\section*{Fast charge transport in a catalytic porphyrin framework film}

A porphyrin framework film on an electrode reduces CO$_2$ to CO. A simple expression for its plateau current assumes that charge crosses the film so easily that every site stays reduced. This page finds the first correction when that assumption is dropped.

\subsection*{Model and conventions}

Cathodic current densities $j$ count as positive. The film extends from the electrode ($x=0$) to the solution ($x=L$). Its sites form a single couple that exchanges $n=2$ electrons, with total concentration $C_P$. A reduced site (concentration $p$) reacts irreversibly with CO$_2$ (concentration $s$) at the rate $kps$ and becomes oxidised. Proton donor is in excess and included in $k$. In the steady state
\begin{equation}
D_S s''=kps,\qquad D_E p''=kps .
\end{equation}
On the plateau $p(0)=C_P$. No reduced sites leave the film and no CO$_2$ reacts at the electrode, so $p'(L)=0$ and $s'(0)=0$. Partition equilibrium gives $s(L)=\kappa C\theta$, where $C$ is the bulk concentration, $\theta=1-j/j_A$, and $j_A$ is the limiting current density for CO$_2$ transport in solution. The characteristic current densities are
\begin{equation}
j_S=\frac{nF\kappa C D_S}{L},\quad
j_E=\frac{nFC_PD_E}{L},\quad
j_k=nF\kappa kCC_PL .
\end{equation}

\subsection*{Where the assumption enters}

With $y=x/L$, $P=p/C_P$ and $S=s/(\kappa C\theta)$,
\begin{equation}
S''=\lambda^2PS,\quad P''=\varepsilon PS,\quad
\lambda^2=\frac{j_k}{j_S},\quad \varepsilon=\frac{j_k}{j_E}\theta .
\end{equation}
Fast charge transport means $\varepsilon\to0$, hence $P=1$. The CO$_2$ equation is then linear, with solution $S_0=\cosh(\lambda y)/\cosh\lambda$. Since $j=j_S\theta S'(1)$,
\begin{equation}
\frac1{j_0}=\frac1{j_A}+\frac1X,\qquad
X=\sqrt{j_kj_S}\,\tanh\sqrt{j_k/j_S}.
\end{equation}
This covers case R ($\lambda\to0$, $X\to j_k$), case SR ($\lambda\to\infty$, $X\to\sqrt{j_kj_S}$) and R+S in between.

\subsection*{The first correction}

Write $P=1+\varepsilon P_1$ and $S=S_0+\varepsilon S_1$. At first order $P_1''=S_0$, with $P_1(0)=P_1'(1)=0$, so
\begin{equation}
P_1=\frac{\cosh(\lambda y)-1-\lambda y\sinh\lambda}{\lambda^2\cosh\lambda}.
\end{equation}
The CO$_2$ profile obeys $S_1''-\lambda^2S_1=\lambda^2P_1S_0$, with $S_1'(0)=S_1(1)=0$. Multiplying by $S_0$ and integrating by parts twice leaves
\begin{equation}
S_1'(1)=\lambda^2\int_0^1S_0^2P_1\,dy=-g\tanh^2\lambda ,
\end{equation}
\begin{equation}
g=\frac12-\frac{7\tanh\lambda}{12\lambda}+\frac1{2\lambda\sinh\lambda}
+\frac1{2\sinh^2\lambda\cosh\lambda}
+\frac{\lambda^2-4}{4\lambda\sinh\lambda\cosh\lambda}.
\end{equation}
The limits are $g\to1/3$ for $\lambda\to0$ and $g\to1/2$ for $\lambda\to\infty$. Inserting $S'(1)$ gives $j=\theta X(1-g\theta X/j_E)$. Because $\theta$ also contains $j$, linearising about $j_0$ yields
\begin{equation}
\boxed{\frac{j-j_0}{j_0}=-g\,\frac{j_0}{j_E}\left(1-\frac{j_0}{j_A}\right)}
\end{equation}
In Koutecky--Levich form, to the same order,
\begin{equation}
\frac1j=\frac1{j_A}+\frac1X+\frac{g}{j_E}\,\frac1{1+X/j_A}.
\end{equation}
The plot against $1/j_A$ is now curved. At $1/j_A\to0$ its intercept is $1/X+g/j_E$ and its slope is $1-gX/j_E$. Reading the intercept as $1/X$ therefore underestimates $X$.

The coefficient $g$ does not rise steadily from 1/3 to 1/2 but first dips to a shallow minimum of 0.29 near $\lambda=$ 1.6. It is plotted here against $\lambda=\sqrt{j_k/j_S}$, the only parameter on which it depends, with its two limits as horizontal lines. For given $j_0/j_E$ and $j_0/j_A$ the relative correction is thus smallest in the intermediate case R+S.

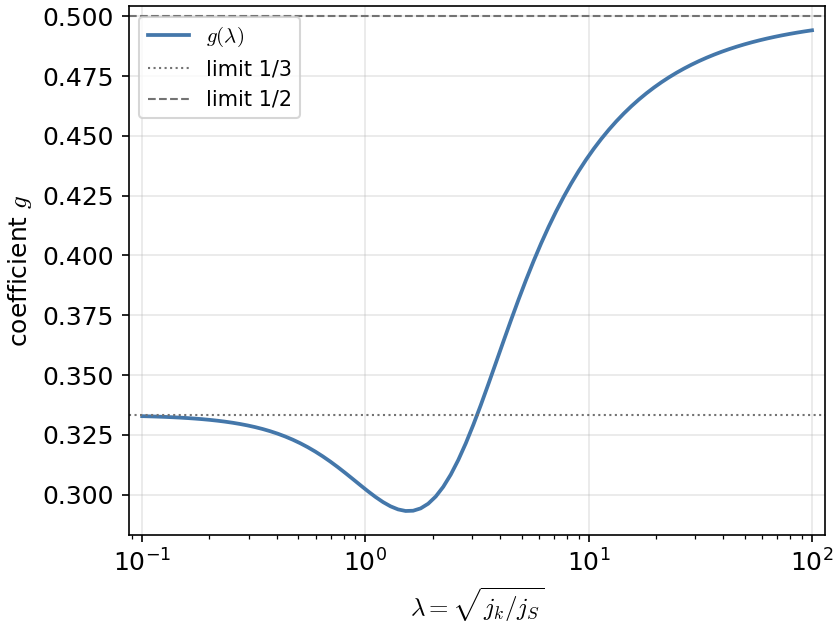

\subsection*{Check against fast permeation}

For $j_S\to\infty$, $S=1$ and the equation for $P$ is linear:
\begin{equation}
j=\sqrt{j_kj_E\theta}\,\tanh\sqrt{j_k\theta/j_E}.
\end{equation}
For small $\varepsilon$ this is $j_k\theta(1-\varepsilon/3)$, in agreement with $g\to1/3$. For large $\varepsilon$ the reaction zone is thin and $j=\sqrt{j_kj_E(1-j/j_A)}$, which is case ER.

\subsection*{Size in a model film}

All of the following values are assumed: $L=$ 200 nm, $C_P=$ 100 mol/m$^3$, $C=$ 30 mol/m$^3$, $\kappa=$ 0.5, $k=$ 0.05 m$^3$/(mol\,s), $D_S=$ 10⁻⁹ cm$^2$/s, $D_E=$ 10⁻⁹ cm$^2$/s and $j_A=$ 20 mA/cm$^2$. They give

\begin{center}
\begin{tabular}{lr}
Quantity & Value \\ \hline
$j_k$ (mA/cm$^2$) & 0.289 \\
$j_S$ (mA/cm$^2$) & 0.145 \\
$j_E$ (mA/cm$^2$) & 0.965 \\
$\lambda$ & 1.41 \\
$g$ & 0.294 \\
$j_0$ (mA/cm$^2$) & 0.180 \\
\end{tabular}
\end{center}

The first correction lowers the plateau current by 5.4\%. With the other parameters fixed it varies as $1/D_E$, and it reaches one tenth of $j_0$ at $D_E=$ 5.4 × 10⁻¹⁰ cm$^2$/s.